# Why do Q and R lines of a photofragment have different Doppler shapes if the fragments fly out isotropically?

I am modelling the photolysis of water vapour, the oxidant gas of a deposition chamber: H₂O → H + OH, with the OH probed by one-photon absorption on single lines of its A–X band. I take all fragments in the probed level to have the same speed, and I assume that no direction in the laboratory is preferred.

An isotropic shell of velocities projects onto the probe beam as a rectangle, so I expected a flat profile on every line. Yet the shapes are supposed to be $1-bP_2(x)$ on Q lines and $1+\tfrac b2P_2(x)$ on P and R lines, where $x$ is the reduced Doppler shift and $b=\langle P_2(\hat{\mathbf v}\cdot\hat{\mathbf j})\rangle$.

How can two lines that start from the same level have different shapes? Why should a triatomic with $J=0$ give $b=-\tfrac12$, and why doesn't a long-lived parent scramble that value?

## Answer

The rectangle counts the fragments at each shift, but the signal weights each fragment by its absorption probability. That probability depends on the direction of the angular momentum $\mathbf j$ relative to the probe polarization, in a different way for each branch. Choosing a Doppler shift selects velocity directions, and if $\mathbf j$ is correlated with $\mathbf v$, it selects directions of $\mathbf j$ too. I will derive the shapes at high $j$, extend them to finite $j$, and then obtain $b$ from the conservation of angular momentum.

### 1. Premises and conventions

1. **Single speed.** The parent is at rest and photon momenta are set to zero. The probed fragments have one speed $v\ll c$, and the Doppler shift is taken to first order in $v/c$. Natural and laser linewidths are set to zero.
2. **No laboratory anisotropy.** The joint distribution of $\mathbf v$ and $\mathbf j$ is unchanged when both vectors undergo the same rotation. The angle between them may have any distribution.
3. **Weak one-photon probe.** The beam travels along $\hat{\mathbf k}$ with linear polarization $\hat{\mathbf e}\perp\hat{\mathbf k}$ and drives one resolved electric-dipole line $j\to j'$. The sample is optically thin, and the signal is proportional to the number of photons absorbed.
4. **Isolated molecules.** No collision or external field acts on the excited parent, or on the fragments before they are probed. Nuclear spins are uncoupled and left out.

Hats denote unit vectors, and angular momenta are in units of $\hbar$. The labels P, Q and R mean $j'-j=-1$, $0$ and $+1$, where $j\ge1$ is the total angular momentum of the diatomic fragment. The second Legendre polynomial is $P_2(u)=\tfrac12(3u^2-1)$.

A fragment with rest-frame line frequency $\nu_0$ absorbs at $\nu=\nu_0(1+\mathbf v\cdot\hat{\mathbf k}/c)$. The reduced shift is therefore

$$x=\frac{\nu-\nu_0}{\Delta\nu}=\hat{\mathbf v}\cdot\hat{\mathbf k},\qquad \Delta\nu=\frac{\nu_0v}{c},\qquad -1\le x\le1. \tag{1}$$

By premise 2, $\hat{\mathbf v}$ is uniform on the sphere. The solid-angle element is $dx\,d\varphi$, with $\varphi$ the azimuth about the beam, so $x$ has the constant density $\tfrac12$. This is your rectangle.

At high $j$ we treat $\mathbf j$ as a classical vector and define

$$b=\langle P_2(\hat{\mathbf v}\cdot\hat{\mathbf j})\rangle .$$

It runs from $-\tfrac12$, for $\mathbf j$ perpendicular to $\mathbf v$, to $1$, for $\mathbf j$ parallel or antiparallel to $\mathbf v$.

### 2. An averaging rule

Let a unit vector $\hat{\mathbf u}$ be spread uniformly over a cone of half-angle $\alpha$ about an axis $\hat{\mathbf n}$, and let $\hat{\mathbf e}$ make the angle $\beta$ with that axis. With $\phi$ the difference of their azimuths,

$$\hat{\mathbf u}\cdot\hat{\mathbf e}=\cos\alpha\cos\beta+\sin\alpha\sin\beta\cos\phi .$$

Since $\cos\phi$ averages to $0$ and $\cos^2\phi$ to $\tfrac12$,

$$\langle(\hat{\mathbf u}\cdot\hat{\mathbf e})^2\rangle_\phi=\cos^2\alpha\cos^2\beta+\tfrac12\sin^2\alpha\sin^2\beta .$$

Insert this in $P_2$ and replace each $\sin^2$ by $1-\cos^2$. The result factorizes as $\tfrac14(3\cos^2\alpha-1)(3\cos^2\beta-1)$, that is,

$$\langle P_2(\hat{\mathbf u}\cdot\hat{\mathbf e})\rangle_\phi=P_2(\hat{\mathbf u}\cdot\hat{\mathbf n})\,P_2(\hat{\mathbf n}\cdot\hat{\mathbf e}). \tag{2}$$

### 3. The profiles at high j

**Step 1: absorption at fixed $\mathbf j$.** The absorption rate is proportional to $(\hat{\boldsymbol\mu}\cdot\hat{\mathbf e})^2$, where $\hat{\boldsymbol\mu}$ is the direction of the dipole that drives the line. Define the weight $w=3\langle(\hat{\boldsymbol\mu}\cdot\hat{\mathbf e})^2\rangle$, which equals $1$ for randomly oriented molecules.

The transition dipole is carried around $\mathbf j$ by the rotation of the fragment. Its component along $\mathbf j$ stays constant, while its perpendicular component turns at the rotation frequency. By the correspondence principle, the constant component drives the Q line, and the turning component drives the P and R lines, which are displaced by that frequency.

Let $\vartheta$ be the angle between $\mathbf j$ and $\hat{\mathbf e}$. For a Q line, $\hat{\boldsymbol\mu}$ lies along $\mathbf j$, so

$$w_Q=3\cos^2\vartheta=1+2P_2(\cos\vartheta).$$

For a P or R line, $\hat{\boldsymbol\mu}\cdot\hat{\mathbf e}=\sin\vartheta\cos\phi$ with a uniformly distributed rotation phase $\phi$, so

$$w_{P,R}=\tfrac32\sin^2\vartheta=1-P_2(\cos\vartheta).$$

Both have the form

$$w=1+h\,P_2(\hat{\mathbf j}\cdot\hat{\mathbf e}),\qquad h_Q=2,\quad h_P=h_R=-1. \tag{3}$$

**Step 2: average over $\mathbf j$ at fixed $\mathbf v$.** Premise 2 includes rotations about $\hat{\mathbf v}$, so the azimuth of $\mathbf j$ about $\hat{\mathbf v}$ is uniform. It also makes the distribution of $\hat{\mathbf v}\cdot\hat{\mathbf j}$ the same for every direction of flight. Apply (2) with $\hat{\mathbf u}=\hat{\mathbf j}$ and $\hat{\mathbf n}=\hat{\mathbf v}$, then average over the cone angle:

$$\bar w(\hat{\mathbf v})=1+h\,b\,P_2(\hat{\mathbf v}\cdot\hat{\mathbf e}). \tag{4}$$

**Step 3: average over $\mathbf v$ at fixed shift.** The fragments that absorb at a given $x$ have velocities spread uniformly over a cone about the beam. Apply (2) again, with $\hat{\mathbf u}=\hat{\mathbf v}$ and $\hat{\mathbf n}=\hat{\mathbf k}$. The light is transverse, so $P_2(\hat{\mathbf k}\cdot\hat{\mathbf e})=P_2(0)=-\tfrac12$, and $P_2(\hat{\mathbf v}\cdot\hat{\mathbf e})$ averages to $-\tfrac12P_2(x)$.

Multiplying by the density of $x$ gives the profile $I(x)=\tfrac12g(x)$, with the shape function

$$g(x)=1+aP_2(x),\qquad a=-\tfrac12hb, \tag{5}$$

for $|x|\le1$, and zero outside. With the values of $h$ in (3),

$$\boxed{\,g_Q(x)=1-b\,P_2(x),\qquad g_{P,R}(x)=1+\tfrac b2\,P_2(x)\,} \tag{6}$$

The azimuth of $\hat{\mathbf e}$ about the beam has dropped out, so an unpolarized beam gives the same shapes. Since $P_2$ integrates to zero over $[-1,1]$, the area under $I$ is $1$ for every $b$: the correlation moves absorption within a line without changing its total. If $\mathbf j$ is independent of $\mathbf v$, then $b=0$ and the rectangle returns.

Two measures of the shape follow from (5), using $P_2(1)=1$ and $\int_{-1}^1x^2P_2\,dx=\tfrac4{15}$:

$$\frac{g(1)}{g(0)}=\frac{1+a}{1-a/2},\qquad \langle x^2\rangle=\int_{-1}^{1}x^2I\,dx=\frac13+\frac{2a}{15}. \tag{7}$$

Either one determines $a$, and hence $b$.

### 4. The profiles at finite j

Quantize first along $\hat{\mathbf e}$, with projection $M$. The probe conserves $M$, and by the Wigner–Eckart theorem the rate from sublevel $M$ is proportional to the squared Clebsch–Gordan coefficient $\langle jM,10|j'M\rangle^2$. The electronic and vibrational factors are common to all $M$ and cancel on normalization. The squares are

$$\text{Q: }\frac{M^2}{j(j+1)},\qquad \text{R: }\frac{(j+1)^2-M^2}{(j+1)(2j+1)},\qquad \text{P: }\frac{j^2-M^2}{j(2j+1)}.$$

The mean of $M^2$ over the sublevels is $\tfrac13j(j+1)$, so the mean of each square is $(2j'+1)/[3(2j+1)]$. Dividing by it gives the weights

$$w_Q=\frac{3M^2}{j(j+1)},\qquad w_R=\frac{3[(j+1)^2-M^2]}{(j+1)(2j+3)},\qquad w_P=\frac{3(j^2-M^2)}{j(2j-1)}.$$

Now define

$$T(M)=\frac{3M^2-j(j+1)}{2j(j+1)},$$

which tends to $P_2(M/j)$ at high $j$. Substituting $3M^2=j(j+1)(1+2T)$ turns each weight into $w=1+hT(M)$, with

$$h_Q=2,\qquad h_R=-\frac{2j}{2j+3},\qquad h_P=-\frac{2(j+1)}{2j-1}. \tag{8}$$

These tend to the values in (3) as $j\to\infty$, which confirms the dipole directions used in Step 1. The rate summed over final sublevels is diagonal in $M$, so for any state of the fragment the weight is the expectation value of the operator $1+hT(\mathbf j\cdot\hat{\mathbf e})$.

Next take the fragments flying along $\hat{\mathbf v}$. By premise 2 their density matrix commutes with rotations about $\hat{\mathbf v}$. It is therefore diagonal in the helicity $m$, the projection of $\mathbf j$ on $\hat{\mathbf v}$, and its populations $p_m$ are the same for every direction of flight.

Put the $z$ axis along $\hat{\mathbf v}$, and put $\hat{\mathbf e}$ in the $xz$ plane at the angle $\theta$ to it. Then $\mathbf j\cdot\hat{\mathbf e}=j_z\cos\theta+j_x\sin\theta$. In a state $|m\rangle$ the cross terms of the square have zero expectation value, and $\langle j_x^2\rangle=\tfrac12[j(j+1)-m^2]$. Hence

$$\langle m|(\mathbf j\cdot\hat{\mathbf e})^2|m\rangle=m^2\cos^2\theta+\tfrac12[j(j+1)-m^2]\sin^2\theta .$$

Multiplying by $3$ and subtracting $j(j+1)$ gives $[3m^2-j(j+1)]P_2(\cos\theta)$, so

$$\langle m|T(\mathbf j\cdot\hat{\mathbf e})|m\rangle=T(m)\,P_2(\cos\theta).$$

Summing over the populations reproduces (4), with the quantum definition

$$b=\sum_mp_mT(m)=-\frac12+\frac{3\langle m^2\rangle}{2j(j+1)}. \tag{9}$$

Step 3 involves no property of $j$, so (5) and (7) carry over. The coefficients are

$$a_Q=-b,\qquad a_R=\frac{j}{2j+3}\,b,\qquad a_P=\frac{j+1}{2j-1}\,b. \tag{10}$$

The Q shape in (6) thus holds at finite $j$ as it stands, while the P and R shapes approach their common form as $j$ grows.

### 5. Why a triatomic with J = 0 gives b = −1/2

Let $J$ be the total angular momentum of the excited, dissociating molecule, *after* it has absorbed the photolysis photon. When it breaks into an atom and a diatomic,

$$\mathbf J=\mathbf l+\mathbf j+\mathbf s .$$

Here $\mathbf s$ is the internal angular momentum of the atom, and $\mathbf l=\mathbf R\times\mathbf p$ is the orbital angular momentum built from the separation and relative momentum of the fragments.

Since the parent is at rest, $\mathbf v$ lies along $\mathbf p$. A cross product is perpendicular to its factors, so $\mathbf l\cdot\hat{\mathbf v}=0$. Projecting on the direction of flight leaves

$$m=\mathbf J\cdot\hat{\mathbf v}-\mathbf s\cdot\hat{\mathbf v}. \tag{11}$$

A state with $J=0$ is invariant under rotations, so it satisfies premise 2 by itself. Every component of $\mathbf J$ annihilates it, so the first term of (11) vanishes. For an atom with $s=0$ this forces $m=0$, and (9) gives

$$\boxed{\,b=-\tfrac12\,}$$

In classical terms, $\mathbf j=-\mathbf l$ is perpendicular to $\mathbf v$. The high-$j$ shapes (6) become

$$g_Q=\tfrac34(1+x^2),\qquad g_{P,R}=\tfrac38(3-x^2). \tag{12}$$

The Q line has a central dip, with an edge-to-centre ratio of $2$. The P and R lines are domed, with a ratio of $\tfrac23$.

For an atom with $s=\tfrac12$, equation (11) at $J=0$ gives $m=\pm\tfrac12$, and therefore

$$b=-\frac12+\frac{3}{8j(j+1)}, \tag{13}$$

which tends to $-\tfrac12$ at high $j$. For general $J$, equation (11) gives $|m|\le J+s$, so

$$0\le b+\frac12\le\frac{3(J+s)^2}{2j(j+1)}. \tag{14}$$

Thus $b$ approaches $-\tfrac12$ whenever $j\gg J+s$. For $J>0$, premise 2 is a separate condition on the profiles, and it is met by an equal, incoherent population of the $2J+1$ sublevels of the parent.

### 6. Why the lifetime drops out

The excited wavepacket evolves under the Hamiltonian of an isolated molecule, which commutes with $\mathbf J$. A packet prepared with $J=0$ therefore keeps $J=0$, however long it stays in the region where the fragments interact. For an atom with $s=0$ or $\tfrac12$, equation (11) then fixes the same $m^2=s^2$ for the part that leaves early and the part that leaves late.

In these two cases, and for a given $j$, averaging over the time of breakup is an average of a constant. The result is $b=-\tfrac12$ for $s=0$, or (13) for $s=\tfrac12$, for any distribution of lifetimes. The dynamics decides how many fragments reach each level $j$, but that number cancels from the normalized profile.

The bound (14) survives for the same reason. A parent with $J>0$ can turn before it breaks, but an overall rotation acts on $\mathbf v$ and $\mathbf j$ together and leaves their scalar product unchanged.

### 7. Numerical illustration: a model of OH from H₂O

Take fragment masses $m_{\rm H}$ = 1 amu and $m_{\rm OH}$ = 17 amu. The following are assumed parameters, so the results belong to this model:

- a dissociating state with $J=0$ and an H atom with $s$ = 0.5;
- a probed level of the X state with $j$ = 10.5;
- a total translational energy $E_t$ = 1.5 eV for that level;
- an A–X probe wavelength $\lambda$ = 310 nm, used for the Doppler width of both the Q and the R line.

The fragments have equal and opposite momenta, so $E_t=\tfrac12m_{\rm OH}v^2(1+m_{\rm OH}/m_{\rm H})$. Solving for the speed and using (1),

$$v=\sqrt{\frac{2E_t\,m_{\rm H}}{m_{\rm OH}(m_{\rm H}+m_{\rm OH})}},\qquad \Delta\nu=\frac v\lambda .$$

This gives $v$ = 973 m/s, and each line extends $\Delta\nu$ = 3.14 GHz to either side of its centre.

Equation (13) gives $b$ = -0.497. From (10), the shape coefficients are $a_Q$ = 0.497 and $a_R$ = -0.217. The profiles are even in $x$, so the table lists one half of each, beside the high-$j$ limits (12).

| $x$ | Detuning (GHz) | $g_Q$ | $g_R$ | $g_Q$, high $j$ | $g_R$, high $j$ |
|---|---|---|---|---|---|
| 0 | 0 | 0.752 | 1.109 | 0.750 | 1.125 |
| 1/3 | 1.05 | 0.834 | 1.072 | 0.833 | 1.083 |
| 2/3 | 2.09 | 1.083 | 0.964 | 1.083 | 0.958 |
| 1 | 3.14 | 1.497 | 0.783 | 1.500 | 0.750 |

The two normalized profiles cross where $P_2(x)=0$, at $x=\pm1/\sqrt3$, or ±1.81 GHz from line centre. By (7), the edge-to-centre ratio is 1.99 on the Q line and 0.706 on the R line. The root-mean-square widths $\Delta\nu\sqrt{\langle x^2\rangle}$ are 1.98 GHz and 1.73 GHz, on either side of the rectangle's 1.81 GHz, although both lines probe the same fragments at the same speed.

The shape function $g(x)$ is plotted below for the Q and R lines at $j$ = 10.5 and $b$ = -0.497, across the full line, whose edges $x=\pm1$ lie 3.14 GHz from the centre. The Q line dips below the rectangle at the centre and rises above it at the edges, while the R line does the opposite, more weakly, and both cross it at $x=\pm1/\sqrt3$. The high-$j$ limit (12) of the R line is slightly more domed than its finite-$j$ profile.

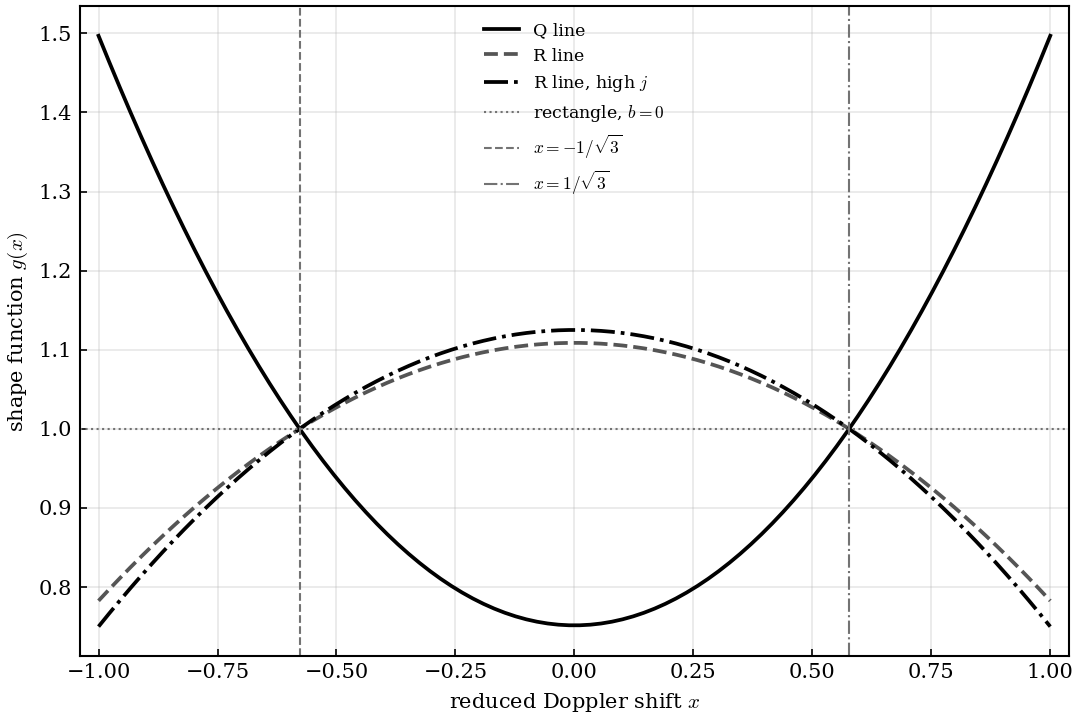

To recover $b$ from these profiles, use $b=-a_Q$ on the Q line and $b=(2j+3)a_R/j$ on the R line. The high-$j$ rule $b=2a_R$ would give -0.435, too small in magnitude by the fraction $3/(2j+3)$, or 12.5 %. With the finite-$j$ factor, the dipped Q line and the domed R line return the same value, $b$ = -0.497.